\textbf{Student:} You claim that a drying sol film gets a solute skin at a time that does not depend on how thick the film is. I would wait until the average concentration reaches the gel point, and that time does depend on thickness.

\textbf{Lecturer:} The average is the wrong quantity, because the solvent leaves from one face. The solute left behind there has to diffuse down, and until it has spread through the film the surface is richer than the average. Let me fix the premises, and then you can attack each step.

The film is flat and everything varies along its normal alone. The substrate is at $z=0$. The free surface is at
\begin{equation}
h(t)=h_0-et ,
\label{height}
\end{equation}
where $h_0$ is the initial thickness and the constant $e>0$ is the recession speed. The solute concentration $c(z,t)$ starts at the uniform value $c_0$. Solute neither evaporates nor sticks to the substrate. Solute and solvent volumes add without change on mixing. The diffusivity $D$, defined relative to the volume-averaged motion, is constant. A skin starts when the concentration somewhere first reaches a threshold $c_g>c_0$. I write
\begin{equation}
\gamma=\frac{c_g}{c_0}-1
\label{gammadef}
\end{equation}
for the enrichment needed, and I take $\gamma\ll1$.

\textbf{Student:} Then solvent must stream upward to feed the evaporation, and it drags solute with it. Where is that stream in your flux?

\textbf{Lecturer:} Look at the total volume flux, solute plus solvent. Since volumes add, it is the same at every height. At the substrate it is zero, so it is zero throughout the liquid. Solvent does move up relative to the substrate, but an equal volume of solute moves down. In this frame the solute flux is purely diffusive, $J=-D\,\partial c/\partial z$, and conservation gives
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2},\qquad 0<z<h(t).
\label{lab}
\end{equation}

\textbf{Student:} So evaporation has disappeared from the equation.

\textbf{Lecturer:} It has moved to the boundary. The surface sweeps down at speed $e$ and no solute crosses it. The solute flux relative to the moving surface is $J-c\,dh/dt=J+ec$, and it must vanish. At the substrate $J$ itself vanishes. Hence
\begin{equation}
D\frac{\partial c}{\partial z}=ec\ \ \mbox{at } z=h(t),\qquad
\frac{\partial c}{\partial z}=0\ \ \mbox{at } z=0 .
\label{labbc}
\end{equation}
The gradient at the surface is positive, so the concentration rises toward the surface.

Now measure depth from the surface, $x=h(t)-z$, and write $c(z,t)=C(x,t)$. At fixed $z$ the depth changes at the rate $-e$, so $\partial c/\partial t=\partial C/\partial t-e\,\partial C/\partial x$. The problem becomes
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}+e\frac{\partial C}{\partial x},
\label{moving}
\end{equation}
\begin{equation}
D\frac{\partial C}{\partial x}+eC=0\ \ \mbox{at }x=0,\qquad
\frac{\partial C}{\partial x}=0\ \ \mbox{at }x=h_0-et .
\label{movingbc}
\end{equation}

\textbf{Student:} Now there is a drift term in the equation and a drift term at the surface. Are you counting the same effect twice?

\textbf{Lecturer:} No. In the moving frame the flux toward larger $x$ is $-D\,\partial C/\partial x-eC$. Equation (\ref{moving}) is the conservation law for that flux, and the first condition in (\ref{movingbc}) sets the same flux to zero at the surface. One flux appears in two places, as it must.

\textbf{Student:} Fine. But the lower boundary moves, and I do not see a simple solution.

\textbf{Lecturer:} We need the solution for small enrichment, so we expand in the recession speed. The dimensionless parameter is $\beta=e\sqrt{t/D}$, taken small while the ratio $\lambda=h_0/\sqrt{Dt}$ is held fixed.

\textbf{Student:} Why should an expansion exist? Moving boundaries can be nasty.

\textbf{Lecturer:} Use $x/(h_0-et)$ as the coordinate. The domain is then fixed, and $e$ enters a linear diffusion problem through coefficients that are analytic in $e$ as long as $et<h_0$. The solution therefore has a Taylor series in $e$. Write
\begin{equation}
C(x,t)=c_0\left[1+e\,w(x,t)+O(e^2)\right].
\label{expand}
\end{equation}
Insert this into (\ref{moving}) and (\ref{movingbc}) and collect the terms of first order. The drift term $e\,\partial C/\partial x$ is of second order, because $C$ is uniform at zeroth order. The shift of the lower boundary by $et$ also changes the condition there at second order. What remains is
\begin{equation}
\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial x^2},\quad
-D\frac{\partial w}{\partial x}\Big|_{x=0}=1,\quad
\frac{\partial w}{\partial x}\Big|_{x=h_0}=0,\quad w(x,0)=0 .
\label{first}
\end{equation}
This is a film of fixed thickness with a steady supply of solute at its top face. In the original units the supply is $ec_0$ per area and time, which is the solute in the layer that the surface has swept away.

\textbf{Student:} You also assumed that $D$ is constant. A sol close to gelling will hardly oblige.

\textbf{Lecturer:} At this order a smooth dependence on concentration drops out. The flux contains $D(c)\,\partial c/\partial z$. The gradient is already of first order, and the change of $D$ from $D(c_0)$ is of first order too, so their product is of second order. The $D$ in (\ref{first}) is $D(c_0)$.

\textbf{Student:} And why should the threshold be reached at the surface, and not somewhere inside?

\textbf{Lecturer:} By the maximum principle for the diffusion equation, the largest value of $w$ up to time $t$ lies on the initial line or on a boundary. The initial value is zero, solute enters at $x=0$, and the lower face has zero gradient, so the maximum is at $x=0$. We need $w(0,t)$.

Take the Laplace transform in time, $W(x,p)=\int_0^\infty \exp(-pt)\,w(x,t)\,dt$, and set $k=\sqrt{p/D}$. Equation (\ref{first}) turns into $DW''=pW$ with $-DW'(0)=1/p$ and $W'(h_0)=0$. The solution is
\begin{equation}
W(x,p)=\frac{\cosh[k(h_0-x)]}{D\,k\,p\,\sinh(kh_0)} .
\label{W}
\end{equation}
The hyperbolic cosine has zero slope at $x=h_0$, and the prefactor gives the right slope at $x=0$. At the surface the ratio is a hyperbolic cotangent, which expands in a geometric series:
\begin{equation}
W(0,p)=\frac{\coth(kh_0)}{\sqrt D\,p^{3/2}}
=\frac{1}{\sqrt D\,p^{3/2}}\left[1+2\sum_{n=1}^{\infty}\exp(-2nkh_0)\right].
\label{coth}
\end{equation}

\textbf{Student:} I can read the first term. What do the others mean?

\textbf{Lecturer:} They carry the influence of the substrate. To invert them, use the standard pair
\begin{equation}
\int_0^\infty \exp(-pt)\,\frac{\exp[-a^2/(4t)]}{\sqrt{\pi t}}\,dt=\frac{\exp(-a\sqrt p)}{\sqrt p},\qquad a\ge0 .
\label{pair}
\end{equation}
A further factor $1/p$ means integration over time from zero. With $a=2nh_0/\sqrt D$ the surface value is
\begin{equation}
w(0,t)=\int_0^t\frac{ds}{\sqrt{\pi Ds}}\left[1+2\sum_{n=1}^\infty\exp\left(-\frac{n^2h_0^2}{Ds}\right)\right].
\label{surface}
\end{equation}
All terms are positive, so summing and integrating may be exchanged. Put $s=ty^2$. The relative surface enrichment, to first order in $e$, is then
\begin{equation}
\frac{C(0,t)}{c_0}-1=2e\sqrt{\frac{t}{\pi D}}\,\left[1+R(\lambda)\right],
\label{enrich}
\end{equation}
\begin{equation}
R(\lambda)=2\sum_{n=1}^\infty\int_0^1\exp\left(-\frac{n^2\lambda^2}{y^2}\right)dy,\qquad
\lambda=\frac{h_0}{\sqrt{Dt}} .
\label{R}
\end{equation}

\textbf{Student:} So thickness is in there after all.

\textbf{Lecturer:} Through $R$, and we can bound it. For $0<y\le1$ the exponential is at most $\exp(-n^2\lambda^2)$, and that is at most $\exp(-n\lambda^2)$. Summing the geometric series gives
\begin{equation}
0<R(\lambda)\le\frac{2}{\exp(\lambda^2)-1} .
\label{bound}
\end{equation}
When $\sqrt{Dt}$ is half the film thickness, $\lambda=2$, and the bound is 3.7 percent. When $\sqrt{Dt}$ equals the thickness, the integral (\ref{R}) gives $R=$ 18 percent.

\textbf{Student:} Then it is not enough to say that $\sqrt{Dt}$ is below the thickness.

\textbf{Lecturer:} Right. It has to be far enough below for the bound to meet the accuracy you want. Under that condition we drop $R$ and have
\begin{equation}
C(0,t)-c_0\simeq2c_0e\sqrt{\frac{t}{\pi D}} .
\label{growth}
\end{equation}

\textbf{Student:} I can get this in one line. The surface has swept up $c_0et$ of solute per area. Spread it over the depth $\sqrt{Dt}$ and the excess is $c_0e\sqrt{t/D}$. No $2/\sqrt\pi$.

\textbf{Lecturer:} Your amount is right and your depth is a guess. Divide the amount by the surface excess (\ref{growth}) and you get the depth of a uniform layer with the same surface value:
\begin{equation}
\frac{c_0et}{2c_0e\sqrt{t/(\pi D)}}=\frac{\sqrt{\pi Dt}}{2} .
\label{depth}
\end{equation}
This is smaller than $\sqrt{Dt}$, so the surface excess is larger than your estimate. The onset time contains the square of that factor, so your version would come out too long by a factor $4/\pi$.

Now set the surface concentration equal to $c_g$. Equation (\ref{growth}) becomes $\gamma=2e\sqrt{t/(\pi D)}$. Both sides are positive, so squaring loses nothing, and the onset time is
\begin{equation}
t_0=\frac{\pi D}{4}\left(\frac{c_g/c_0-1}{e}\right)^2 .
\label{onset}
\end{equation}

\textbf{Student:} A larger diffusivity gives a later skin. I would have said that fast diffusion brings solute to the surface sooner.

\textbf{Lecturer:} Diffusion runs down the gradient, away from the enriched surface. The recession collects the solute and diffusion removes it, so a larger $D$ delays the skin and a larger $e$ hastens it. Double $e$ at fixed $D$ and $\gamma$, and $t_0$ falls to one quarter.

\textbf{Student:} Then let me dry very slowly. Your $t_0$ grows without limit, and at some point the substrate must matter.

\textbf{Lecturer:} It does, and the condition can be written before any drying starts. Insert $t_0$ into the diffusion length:
\begin{equation}
\ell_0=\sqrt{Dt_0}=\frac{\sqrt\pi}{2}\,\frac{\gamma D}{e} .
\label{length}
\end{equation}
To keep $\ell_0$ at or below half the thickness you need
\begin{equation}
e\ge\frac{\sqrt\pi\,\gamma D}{h_0} .
\label{speed}
\end{equation}
Below this speed the bound (\ref{bound}) exceeds its value at $\lambda=2$, and you should keep $R$ in (\ref{enrich}).

\textbf{Student:} There is a second escape hatch. You said that $c_g$ is slightly above $c_0$. How slightly? A first-order expansion cannot tell me its own error.

\textbf{Lecturer:} So we solve the problem to all orders in $e$, for constant $D$ and a film deep enough to count as a half-space. Use the scaled variables
\begin{equation}
\xi=\frac{ex}{D},\qquad \tau=\frac{e^2t}{D},\qquad u(\xi,\tau)=\frac{C}{c_0}-1 .
\label{scaled}
\end{equation}
Equations (\ref{moving}) and (\ref{movingbc}) become
\begin{equation}
\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2}+\frac{\partial u}{\partial\xi},\qquad
\frac{\partial u}{\partial\xi}+u=-1\ \ \mbox{at }\xi=0,
\label{half}
\end{equation}
with $u=0$ at the start and $u\to0$ at great depth. Let $p$ now be the Laplace variable that belongs to $\tau$. The transform $U$ obeys $U''+U'=pU$. Its decaying solution is proportional to $\exp(-m\xi)$ with $m^2-m=p$, that is, $m=(1+\sqrt{1+4p})/2$. The surface condition, whose right side transforms to $-1/p$, fixes the amplitude:
\begin{equation}
U(0,p)=\frac{1}{p(m-1)}=\frac{1+\sqrt{1+4p}}{2p^2} .
\label{U}
\end{equation}
The last form follows from $m(m-1)=p$.

\textbf{Student:} Inverting that square root looks painful.

\textbf{Lecturer:} Invert the growth rate first. Call the surface enrichment $g(\tau)=u(0,\tau)$. Since $g(0)=0$, its derivative has the transform $pU(0,p)$, which splits as
\begin{equation}
pU(0,p)=\frac{1}{2p}+\frac{1}{\sqrt{p+1/4}}+\frac{1}{4p\sqrt{p+1/4}} .
\label{split}
\end{equation}
The shift by $1/4$ multiplies the function of time by $\exp(-\tau/4)$, so the middle term inverts to $\exp(-\tau/4)/\sqrt{\pi\tau}$. The last term is one quarter of the time integral of the middle one, and that integral is $2\,\mathrm{erf}(\sqrt\tau/2)$. Therefore
\begin{equation}
g'(\tau)=\frac12\left[1+\mathrm{erf}\left(\frac{\sqrt\tau}{2}\right)\right]+\frac{\exp(-\tau/4)}{\sqrt{\pi\tau}} .
\label{rate}
\end{equation}
Integration from zero gives
\begin{equation}
g(\tau)=\frac{\tau}{2}+\left(1+\frac{\tau}{2}\right)\mathrm{erf}\left(\frac{\sqrt\tau}{2}\right)+\sqrt{\frac{\tau}{\pi}}\,\exp\left(-\frac{\tau}{4}\right),
\label{full}
\end{equation}
and differentiating (\ref{full}) returns (\ref{rate}). The rate is positive, so the surface crosses the threshold once.

\textbf{Student:} And where is my error estimate?

\textbf{Lecturer:} In the expansion for small $\tau$:
\begin{equation}
g(\tau)=2\sqrt{\frac{\tau}{\pi}}+\frac{\tau}{2}+O(\tau^{3/2}) .
\label{series}
\end{equation}
The first term is (\ref{growth}) in scaled form, reached by a second route. Set $g=\gamma$ and solve by iteration. At leading order $\tau=\pi\gamma^2/4$. Put this into the second term and solve for the first:
\begin{equation}
\sqrt\tau=\frac{\sqrt\pi}{2}\,\gamma\left[1-\frac{\pi\gamma}{8}+O(\gamma^2)\right].
\label{iterate}
\end{equation}
Squaring and returning to $t=D\tau/e^2$ gives
\begin{equation}
t=t_0\left[1-\frac{\pi\gamma}{4}+O(\gamma^2)\right].
\label{correction}
\end{equation}
The relative error of $t_0$ is thus proportional to the enrichment itself. That is the meaning of ``slightly above''.

\textbf{Student:} The next term makes the skin earlier. Could later terms reverse that?

\textbf{Lecturer:} Not in the half-space. Subtract the leading rate $1/\sqrt{\pi\tau}$ from (\ref{rate}). The difference is
\begin{equation}
\frac12\left[1+\mathrm{erf}\left(\frac{\sqrt\tau}{2}\right)\right]-\frac{1-\exp(-\tau/4)}{\sqrt{\pi\tau}} .
\label{difference}
\end{equation}
For positive $q$ we have $1-\exp(-q)\le\sqrt q$: if $q\le1$ the left side is at most $q\le\sqrt q$, and if $q>1$ it is below $1<\sqrt q$. With $q=\tau/4$ the subtracted term is at most $1/(2\sqrt\pi)$, which is less than $1/2$. The difference is positive, so the full enrichment stays above the leading one, and $t_0$ is an upper bound on the onset time.

\textbf{Student:} Give me a case. I have a zinc acetate sol with clusters 5 nm across, at 298 K.

\textbf{Lecturer:} I treat the clusters as the solute, and as equal hard spheres of diameter $d$. For dilute spheres that do not interact, in a solvent of viscosity $\eta$ that does not slip at their surface, the Stokes--Einstein relation gives
\begin{equation}
D=\frac{k_BT}{3\pi\eta d} .
\label{stokes}
\end{equation}
The model needs four more inputs, and all are assumed: a viscosity of 0.002 Pa\,s, a recession speed of 1 $\mu$m/s, an initial thickness of 5 $\mu$m, and a threshold $c_g/c_0=$ 1.05.

\textbf{Student:} Dilute spheres that gel after such a small enrichment? That sounds contradictory.

\textbf{Lecturer:} The threshold is a separate premise of the model; equation (\ref{stokes}) does not predict it. If you have another value of $D(c_0)$, put it in, and $t_0$ changes in the same proportion.

With these inputs $D=$ 43.7 $\mu$m$^2$/s, and (\ref{onset}) gives
\begin{equation}
t_0=\frac{\pi D}{4}\left(\frac{\gamma}{e}\right)^2=\mbox{0.0857 s} .
\label{number}
\end{equation}

\textbf{Student:} Check your two conditions.

\textbf{Lecturer:} First the substrate. The diffusion length at onset is $\ell_0=$ 1.93 $\mu$m, less than half the thickness. The bound (\ref{bound}) then limits the first-order substrate contribution to 0.25 percent of the enrichment. In terms of speed, (\ref{speed}) asks for at least 0.774 $\mu$m/s, and the assumed speed meets it.

Next the size of the enrichment. Solving $g(\tau)=\gamma$ with the full half-space result (\ref{full}) gives an onset at 0.0825 s. The simple formula is longer than this by 3.9 percent.

\textbf{Student:} And my average concentration?

\textbf{Lecturer:} Solute is conserved, so the average is $c_0h_0/(h_0-et)$. It reaches $c_g$ at
\begin{equation}
t_{\mathrm{av}}=\frac{h_0}{e}\left(1-\frac{c_0}{c_g}\right)=\mbox{0.238 s} .
\label{average}
\end{equation}
In this model the skin starts before that, at about 0.086 s, while the average is still below the threshold.

Your criterion and mine are compared here over a range of initial thicknesses: the time $t_{\mathrm{av}}$ at which the average reaches $c_g$, and the time at which the surface does, to first order in $e$, with $R$ kept and with $R$ dropped. The diffusivity is held at 43.7 $\mu$m$^2$/s, the recession speed at 1 $\mu$m/s and the threshold $c_g/c_0$ at 1.05. Your time rises in proportion to the thickness, whereas the surface time levels off at $t_0$ and is practically flat once $h_0$ exceeds $2\ell_0=$ 3.87 $\mu$m; in much thinner films the substrate brings the skin earlier than $t_0$.

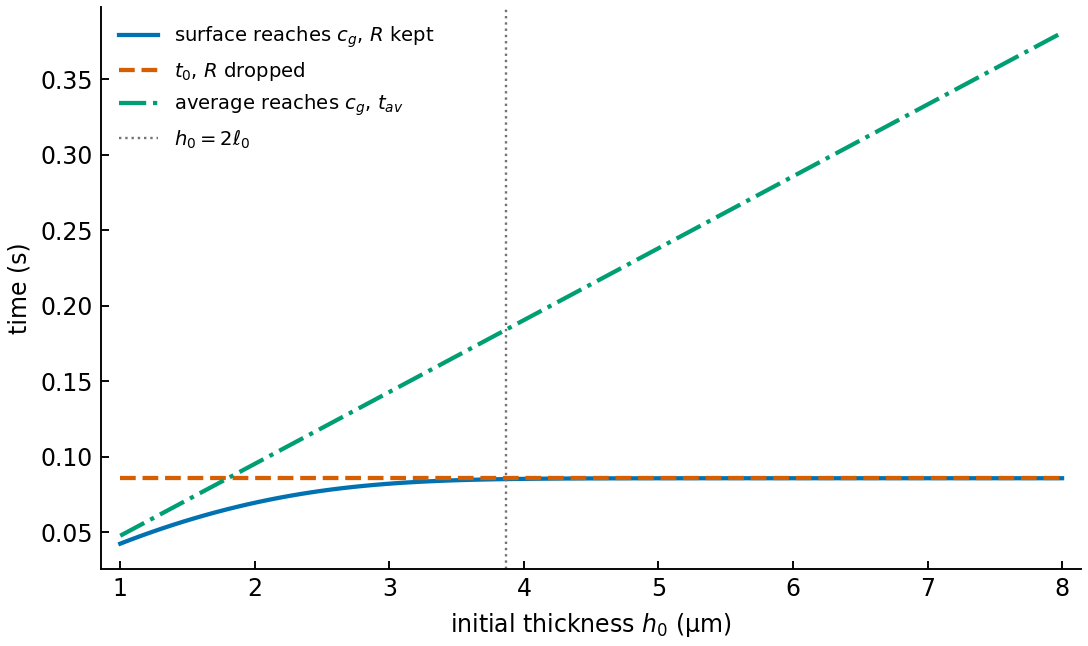

